Dipole matrix elements in ultrasoft and PAW schemes: longitudinal and transverse forms

1. Premises and conventions

In the dipole approximation, Fermi's golden rule makes the rate of an optical transition from a valence state v to a conduction state c proportional to |e·r_cv|². Here e is the polarisation vector and r_cv is the dipole matrix element. A projector augmented-wave (PAW) or ultrasoft calculation delivers smooth pseudo states in place of v and c. We obtain r_cv from these smooth states in two ways and derive the difference between the results.

Premise 1. The all-electron Hamiltonian is the spin-free, non-relativistic one-electron operator H = p²/2m + V, with p = −iħ∇ and m the free-electron mass. The potential V is Hermitian and lattice-periodic. It is called local if it multiplies the wave function by a real function V(r), in which case [V, r] = 0.

Premise 2. The states c and v are Bloch eigenstates exp(ik·r)u(r) of H at the same k, normalised in one cell, with u differentiable in k. The transition energy E = ε_c − ε_v is not zero. Matrix elements, and the sums over atoms inside them, refer to one cell. Vector equations hold component by component, and an asterisk denotes the complex conjugate.

The operator r is not lattice-periodic, so its matrix element needs a definition. The product rule gives

r exp(ik·r)u = −i∇_k[exp(ik·r)u] + exp(ik·r) i∇_k u.

The first term is a derivative of Bloch functions within one band. The second term connects different bands and defines the interband dipole:

r_cv = i⟨u_c|∇_k u_v⟩.   (1)

Premise 3. Each atom, at position R, is surrounded by a sphere Ω, and the spheres do not overlap. We write ξ = r − R. Each sphere carries all-electron partial waves φ_i, smooth partial waves φ̃_i and projectors β_i. The functions φ_i and φ̃_i coincide outside the sphere and agree in value and slope on its surface. The projectors vanish outside the sphere and obey ⟨β_i|φ̃_j⟩ = δ_ij. An all-electron state is rebuilt from its pseudo state as |v⟩ = T|ṽ⟩, with the invertible operator

T = 1 + Σ_i (|φ_i⟩ − |φ̃_i⟩)⟨β_i|.   (2)

We abbreviate the projections as c_i = ⟨β_i|c̃⟩ and v_j = ⟨β_j|ṽ⟩. A double sum over i and j runs over pairs on the same atom, and then over atoms.

Inserting (2) into the Schrödinger equation and multiplying by T† gives a generalised eigenvalue problem:

H̃|ṽ⟩ = ε_v S|ṽ⟩,   H̃ = T†HT,   S = T†T.   (3)

Both operators are Hermitian and the two energies differ, so ⟨c̃|S|ṽ⟩ = 0.

2. From a k-derivative to a commutator

For a lattice-periodic operator O, define O_k = exp(−ik·r) O exp(ik·r), which acts on the periodic parts u. Differentiating the two exponentials gives

i∇_k O_k = [r, O]_k = −[O, r]_k.   (4)

Equation (3) now reads (H̃_k − ε_v S_k)ũ_v = 0. Its derivative with respect to k is

(∇_k H̃_k − ε_v ∇_k S_k)ũ_v − (∇_k ε_v) S_k ũ_v + (H̃_k − ε_v S_k)∇_k ũ_v = 0.

Take the scalar product with ũ_c. The middle term drops out because ⟨c̃|S|ṽ⟩ = 0. In the last term H̃_k acts to the left and becomes ε_c S_k, which leaves E⟨ũ_c|S_k|∇_k ũ_v⟩. Multiplying by i and using (4) in the first term gives

i⟨ũ_c|S_k|∇_k ũ_v⟩ = ⟨c̃|[H̃ − ε_v S, r]|ṽ⟩/E.   (5)

The all-electron problem is the special case T = 1, for which the left side of (5) is the dipole (1). With [p²/2m, r] = −iħp/m and p_cv = ⟨c|p|v⟩ we find

r_cv = −(iħ/mE) p_cv + ⟨c|[V, r]|v⟩/E.   (6)

For a local V the last term vanishes, and the dipole follows from the momentum matrix element.

3. Operators acting on pseudo states

Let A be a multiplication by a function of position, or a derivative. Inside one sphere, split the pseudo state into its partial-wave expansion and a remainder ρ_v. By (2), T replaces the partial waves and leaves the remainder unchanged:

ṽ = Σ_j v_j φ̃_j + ρ_v,   v = Σ_j v_j φ_j + ρ_v.

The same holds for c. Outside the spheres the true and pseudo states coincide, so their matrix elements of A differ by integrals over the spheres, marked with the subscript Ω. When we insert the expansions and subtract, the term ⟨ρ_c|A|ρ_v⟩_Ω cancels and there remains

Σ_Ω (⟨c|A|v⟩_Ω − ⟨c̃|A|ṽ⟩_Ω) = Σ_ij c_i* A_ij v_j + M(A),   (7)

where

A_ij = ⟨φ_i|A|φ_j⟩_Ω − ⟨φ̃_i|A|φ̃_j⟩_Ω,   (8)

M(A) = Σ_i c_i* ⟨φ_i − φ̃_i|A|ρ_v⟩_Ω + Σ_j ⟨ρ_c|A|φ_j − φ̃_j⟩_Ω v_j.   (9)

The one-centre matrix A_ij is a property of the partial waves and can be tabulated once for each atom. The quantity M(A) is the part of the matrix element that this table misses.

We call the partial waves complete if Σ_j |φ̃_j⟩⟨β_j| acts as the identity inside each sphere. Then the remainders vanish and M(A) = 0. Since (7) uses no property of eigenstates, it becomes the operator identity

T†AT = A + Σ_ij |β_i⟩ A_ij ⟨β_j|.   (10)

We need (8) for A = 1, ξ and p:

q_ij = ⟨φ_i|φ_j⟩_Ω − ⟨φ̃_i|φ̃_j⟩_Ω,
d_ij = ⟨φ_i|ξ|φ_j⟩_Ω − ⟨φ̃_i|ξ|φ̃_j⟩_Ω,
g_ij = ⟨φ_i|p|φ_j⟩_Ω − ⟨φ̃_i|p|φ̃_j⟩_Ω.   (11)

These restore the norm, the dipole and the momentum that the smoothing removed.

For a local V, choose a smooth local potential U that equals V outside the spheres, and put h̃ = p²/2m + U. The same subtraction, with H acting on the true states and h̃ on the pseudo states, gives

S = 1 + Σ_ij |β_i⟩ q_ij ⟨β_j|,
H̃ = h̃ + Σ_ij |β_i⟩ D_ij ⟨β_j|,   (12)

with D_ij = ⟨φ_i|H|φ_j⟩_Ω − ⟨φ̃_i|h̃|φ̃_j⟩_Ω. The matrix D is Hermitian, because the surface terms of its two kinetic integrals cancel by Premise 3. The projector term makes H̃ non-local even though V is local.

4. The longitudinal form

The form built on the position operator is called longitudinal. Assume complete partial waves and insert u = T_k ũ into (1). The derivative acts on both factors, and (4) converts the derivative of T_k into a commutator:

r_cv = i⟨ũ_c|S_k|∇_k ũ_v⟩ + ⟨c̃|T†[r, T]|ṽ⟩.   (13)

The first term is given by (5). In the second, T†[r, T] = T†rT − Sr. Writing r = R + ξ inside each sphere, (10) and (11) give

T†rT = r + Σ_ij |β_i⟩(d_ij + R q_ij)⟨β_j|,
Sr = r + Σ_ij |β_i⟩ q_ij ⟨β_j|(R + ξ).

In the difference, the unbounded operator r and the atomic positions R both cancel:

T†[r, T] = Σ_ij |β_i⟩(d_ij ⟨β_j| − q_ij ⟨β_j|ξ).

Thus r_cv = r_L, where the longitudinal form is

r_L = ⟨c̃|[H̃ − ε_v S, r]|ṽ⟩/E + Σ_ij c_i* (d_ij v_j − q_ij ⟨β_j|ξ|ṽ⟩).   (14)

The commutator term is the dipole of the pseudo states in the metric S. The d term adds the dipole restored inside the spheres. The q term subtracts the part of (S − 1)r that contains ξ. Locality of V was not used, so (14) also holds for a non-local V, provided the commutator is taken with the whole of H̃ = T†HT.

For a local V we can write the commutator out with (12). The potential U commutes with r, and R drops out of each projector term, so

[H̃ − ε_v S, r] = −iħp/m + Σ_ij (D_ij − ε_v q_ij)(|β_i⟩⟨β_j|ξ − ξ|β_i⟩⟨β_j|).

Multiply (14) by E and collect the terms that contain ⟨β_j|ξ|ṽ⟩. Their coefficient is D_ij − ε_v q_ij − E q_ij = D_ij − ε_c q_ij. The working formula is therefore

E r_L = −(iħ/m)⟨c̃|p|ṽ⟩ + N + E Σ_ij c_i* d_ij v_j,   (15)

N = Σ_ij [c_i* (D_ij − ε_c q_ij)⟨β_j|ξ|ṽ⟩ − ⟨c̃|ξ|β_i⟩(D_ij − ε_v q_ij) v_j].   (16)

Exchanging c and v turns the right side of (15) into minus its complex conjugate and turns E into −E. Hence r_L is Hermitian, although the two states enter (14) differently.

By an ultrasoft scheme we mean one with the operators (12) and with augmentation functions Q_ij(r) that have the same integral and first moment as φ_i*φ_j − φ̃_i*φ̃_j. Then q_ij = ∫Q_ij d³r and d_ij = ∫ξQ_ij d³r, and (14) to (16) apply unchanged. In the norm-conserving case q_ij = 0 we have S = 1, and (14) reduces to ⟨c̃|[H̃, r]|ṽ⟩/E plus the d term.

5. The transverse form

The form built on the momentum operator is called transverse. Keep the first term of (6) and evaluate p_cv with (10):

r_T = −(iħ/mE) [⟨c̃|p|ṽ⟩ + Σ_ij c_i* g_ij v_j].   (17)

For complete partial waves the square bracket equals p_cv, and r_L equals r_cv. Equation (6) then gives

r_L − r_T = ⟨c|[V, r]|v⟩/E.   (18)

The two forms therefore agree when the partial waves are complete and V is local.

To see that locality matters, start from a local V and add a constant Δ times the projector on all conduction bands. This non-local operator leaves every eigenstate unchanged, so the dipole (1) and p_cv keep their values. The transition energy rises from E to E + Δ. With the new energy in its denominator, (17) returns r_cv E/(E + Δ), while (14) still returns r_cv.

6. Incomplete partial waves

With a finite set of partial waves, we take (12) as the definition of H̃ and S, and (15) and (17) as the definitions of r_L and r_T. In place of completeness we assume the following.

Premise 4. The potential V is local. The states c̃ and ṽ solve the eigenvalue problem with the operators (12), and Tc̃ and Tṽ are normalised eigenstates of H with the same energies.

Inside one sphere the pseudo eigenvalue equation reads

Σ_ij β_i (D_ij − ε_v q_ij) v_j = −(h̃ − ε_v)ṽ,

and likewise for c̃. Using both equations in (16) eliminates the projectors:

N = Σ_Ω ∫_Ω ξ {c̃* (h̃ − ε_v)ṽ − [(h̃ − ε_c)c̃]* ṽ} d³r.   (19)

Consider this integral for any two functions f₁ and f₂, and for any operator h that is p²/2m plus a local potential. The potential cancels between the two terms. The energies give E⟨f₁|ξ|f₂⟩_Ω. The kinetic energy gives (ħ²/2m)∫ξ(f₂∇²f₁* − f₁*∇²f₂)d³r, which Green's theorem turns into a surface integral plus (ħ²/m)∫f₁*∇f₂ d³r. Hence

∫_Ω ξ {f₁* (h − ε_v)f₂ − [(h − ε_c)f₁]* f₂} d³r = E⟨f₁|ξ|f₂⟩_Ω + (iħ/m)⟨f₁|p|f₂⟩_Ω + σ.   (20)

With n the outward normal and ∂_n the derivative along it, the surface term is

σ = (ħ²/2m) ∮ [ξ(f₂ ∂_n f₁* − f₁* ∂_n f₂) − n f₁* f₂] d²r.

Apply (20) twice. For c̃, ṽ and h̃, the left side summed over spheres is N. For c, v and H, the left side is zero, because both functions are eigenstates. The term σ is the same in both cases, since values and slopes agree on the surface. Subtracting and using (7) gives

N = −E [Σ_ij c_i* d_ij v_j + M(ξ)] − (iħ/m) [Σ_ij c_i* g_ij v_j + M(p)].   (21)

Insert this into (15). The d terms cancel, and by (7) the momentum terms add up to p_cv. What remains is E r_L = −(iħ/m)p_cv − E M(ξ). In (17), the square bracket is p_cv − M(p). With (6) for a local V, we obtain

r_L = r_cv − M(ξ),
r_T = r_cv + (iħ/mE) M(p).   (22)

The longitudinal form misses a piece of the dipole inside the spheres, and the transverse form misses a piece of the momentum. Under Premise 4, both equal r_cv as soon as the partial waves represent the two states c̃ and ṽ inside the spheres, because (9) then vanishes. Correct band energies do not ensure this, as the following calculation shows.

7. Numerical illustration: a model of the ZnO band edge

We use two compiled values for wurtzite ZnO at Γ: the gap E = 3.44 eV (Miglio 2020) and the low-temperature electron mass m_c = 0.24 m (Karazhanov 2005). As an assumed model we take a one-dimensional chain of attractive point wells,

V(x) = −(ħ²λ/m) Σ_n δ(x − na),

and fit its period a and strength λ to these two values. The direct gap of the chain at k = π/a stands in for the band edge. All dipoles below are the model's.

The all-electron states. At each well the slope of a wave function jumps by −2λ times its value. The bands follow from the Kronig–Penney relation

cos ka = cos Ka − (λ/K) sin Ka,   ε = ħ²K²/2m.   (23)

At k = G = π/a the states change sign from one cell to the next. For |x| ≤ a/2 the two edge states are

c(x) = √(2/a) sin Gx,   ε_c = ħ²G²/2m,
v(x) = C sinh[κ(a/2 − |x|)],   ε_v = −ħ²κ²/2m.

The odd state c vanishes at the wells and does not feel them. The even state v has a cusp, and the jump condition requires κ coth(κa/2) = λ. Normalisation gives 1/C² = sinh(κa)/(2κ) − a/2.

For the mass, put k = G + k′ and Ka = π + η in (23). To lowest order (ak′)²/2 = λaη/π, so the energy above ε_c is ħ²πη/(ma²) = ħ²π²k′²/(2mλa). Therefore m_c/m = λa/π². With w = κa/2, the two fitting conditions become

w coth w = π²m_c/(2m),   E = ħ²(π² + 4w²)/(2ma²).   (24)

They give w = 0.758, a model period a = 3.67 Å and λ = 0.645 Å⁻¹. The potential is local, so (6) gives the reference dipole by direct integration:

r_cv = −(ħ²/mE) ∫ c (dv/dx) dx = 4√(2/a) CκG cosh w/(G² + κ²)² = 1.8760 Å.   (25)

The pseudo problem. The sphere is now the interval |x| < b, with an assumed radius b = 1.0 Å, and we choose U = 0. The first partial wave is φ₁ = v. Its smooth partner is the parabola φ̃₁ = α₀ + α₂x², matched in value and slope at x = b. With a prime on v or c denoting d/dx,

α₂ = v′(b)/(2b),   α₀ = v(b) − b v′(b)/2.

Inside the interval define

χ = (ε_v − h̃)φ̃₁ = ε_v φ̃₁ + ħ²α₂/m,   B = ⟨φ̃₁|χ⟩_Ω,   β₁ = χ/B.

Because (H − ε_v)φ₁ = 0, the definitions of D and q give D₁₁ − ε_v q₁₁ = B. The function ṽ, equal to φ̃₁ inside and to v outside, has v₁ = 1. It solves the pseudo equation, since (h̃ − ε_v)ṽ + Bβ₁ = −χ + χ = 0. The odd state has c₁ = 0 by parity, so c̃ = c is a solution too. This single partial wave thus reproduces both edge energies and satisfies Premise 4. However, it leaves all of c in the remainder: ρ_c = c.

A second set adds the odd partial wave φ₂ = φ̃₂ = c, with the projector β₂ = c/⟨c|c⟩_Ω inside the interval. Now c₂ = 1, v₂ = 0, and both remainders vanish. The new elements of D and q are zero, so H̃, S and the band structure are unchanged. The elements d₂₁ and g₂₁, however, are not zero.

The four contributions. Equations (15) to (17) contain the following integrals. The first runs over the cell and the others over |x| < b.

Pseudo momentum: r₀ = −(ħ²/mE) ∫ c ṽ′ dx = 1.6140 Å
Projector commutator: r_N = N/E = −(1/E) ∫ c x χ dx = 0.2503 Å
Dipole restoration: d₂₁ = ∫ c x (v − ṽ) dx = 0.0117 Å
Momentum restoration: r_g = −(iħ/mE) g₂₁ = −(ħ²/mE) ∫ c (v′ − ṽ′) dx = 0.2620 Å

With both partial waves, the two forms reproduce (25):

r_L = r₀ + r_N + d₂₁ = 1.8760 Å,
r_T = r₀ + r_g = 1.8760 Å.

The q term of (14) vanishes in this order of the states, because c₁ = 0. It appears when c and v are exchanged. With q₁₁ = 0.274, the commutator term is then 1.9579 Å and the q term is −q₁₁⟨β₁|x|c⟩ = -0.0937 Å. Together with d₁₂ = d₂₁ they sum to 1.8760 Å, as Hermiticity requires.

With the even partial wave alone, the two restoration terms are absent:

r_L = r₀ + r_N = 1.8643 Å,
r_T = r₀ = 1.6140 Å.

This is (22) with M(ξ) = d₂₁ and M(p) = g₂₁.

The unequal errors follow from the shape of the removed cusp. To leading order in b, v − ṽ = λv(0)(b − |x|)²/(2b) and c = c′(0)x inside the interval. Integrating, with an integration by parts for r_g, gives

d₂₁ ≈ λv(0)c′(0) b⁴/30,
r_g ≈ (ħ²/mE) λv(0)c′(0) b²/3,
d₂₁/r_g ≈ mEb²/(10ħ²).   (26)

In this model the longitudinal error therefore falls as b⁴ and the transverse error as b². At the assumed radius, (26) gives an error ratio of 0.045, and the full integrals give 0.045.

The transition strength is proportional to the square of the dipole. Without the odd partial wave, the model's band-edge strength comes out 1.2 % too low in the longitudinal form and 26 % too low in the transverse form. Adding that partial wave removes both errors without moving any energy level.

With the even partial wave alone, the longitudinal error stays below the transverse error at every sphere radius shown, and its advantage grows as the sphere shrinks. The figure plots the two dipole errors, d₂₁ and r_g, against b on logarithmic axes, with the model held at E = 3.44 eV and m_c = 0.24 m and the assumed radius of 1.0 Å marked. The full integrals follow the b⁴ and b² laws of (26) at small radii and fall somewhat below them as b approaches half the period.

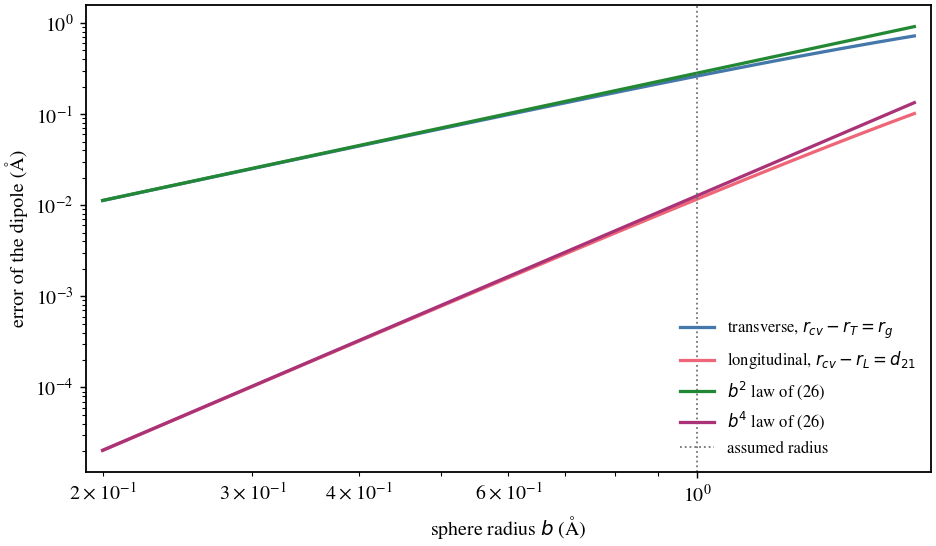

